You need the zero-pressure lattice constant of a model simple cubic metal with three independent electrons per cell. One route is the analytic pressure, the derivative of the free energy $F$ at a fixed k-point mesh. The other takes two energies at lattice constants $\Delta a$ apart:

$$P=-\frac{F_2-F_1}{V_2-V_1}$$

Here $V$ is the cell volume. The mesh has $n$ divisions per axis, and a rule keeping its spacing at or below 0.105 bohr⁻¹ changes $n$ from 13 to 12 as the cell grows.

**Need:** the two zeros must agree within 0.001 bohr. Small random errors in $F$ make a wide separation preferable. $\Delta a$ can be set in steps of 0.01 bohr. Which do you choose?

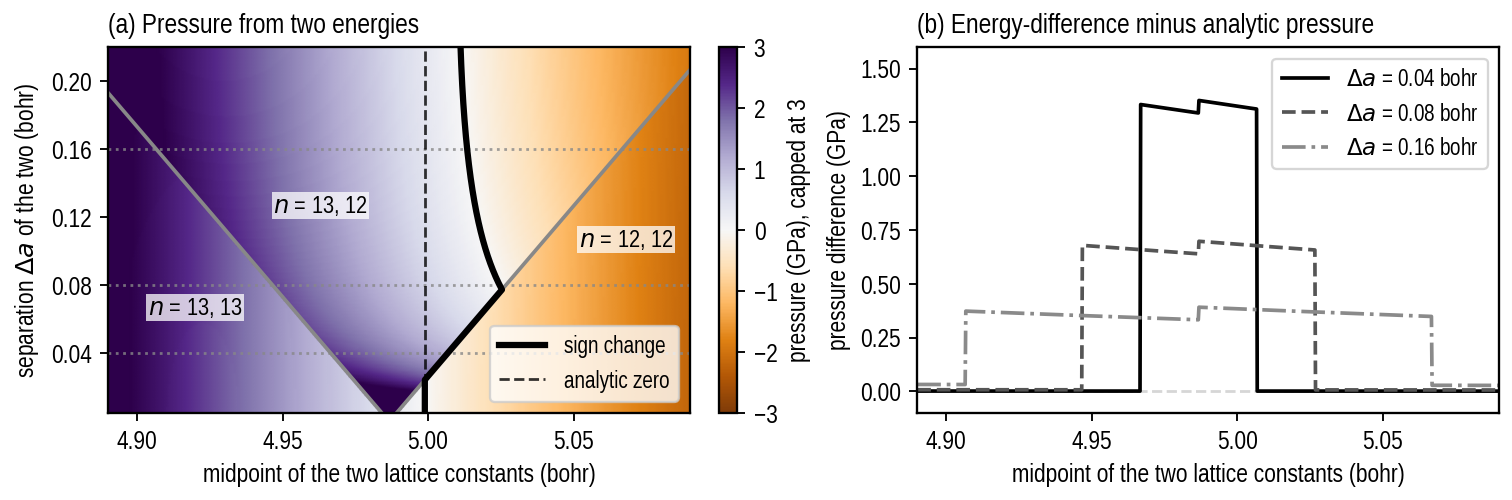

**Try the wide end.** In (a), follow the thick black line upwards from its rightmost point. It bends back towards the dashed line but doesn't reach it. Panel (b) explains the remaining gap: two energies from different meshes add a false pressure. Read the dash-dotted curve near 5.01 bohr. Close to equilibrium, the true pressure falls by about 26 GPa per bohr, so divide your reading by 26. The result, about 0.014 bohr, is the horizontal gap in (a) at $\Delta a=0.16$ bohr, and far too large.

**Try the narrow end.** At the bottom of (a), the black and dashed lines coincide. There both energies come from $n=12$, so no mesh change enters their difference. The grey lines converge on the switch at

$$a^*=\frac{2\pi}{12\times0.105}=4.987\ \text{bohr}.$$

With the midpoint on the dashed line, at 4.999 bohr, the lower point stays above the switch if

$$\Delta a<2(4.999-4.987)=0.024\ \text{bohr}.$$

**Choice:** $\Delta a=0.02$ bohr, with energies at 4.989 and 5.009 bohr. The margin is 0.004 bohr in separation, but only 0.002 bohr in midpoint: shift the pair further left than that and it straddles the switch. The next setting, 0.03 bohr, already puts the sign change about 0.003 bohr too high.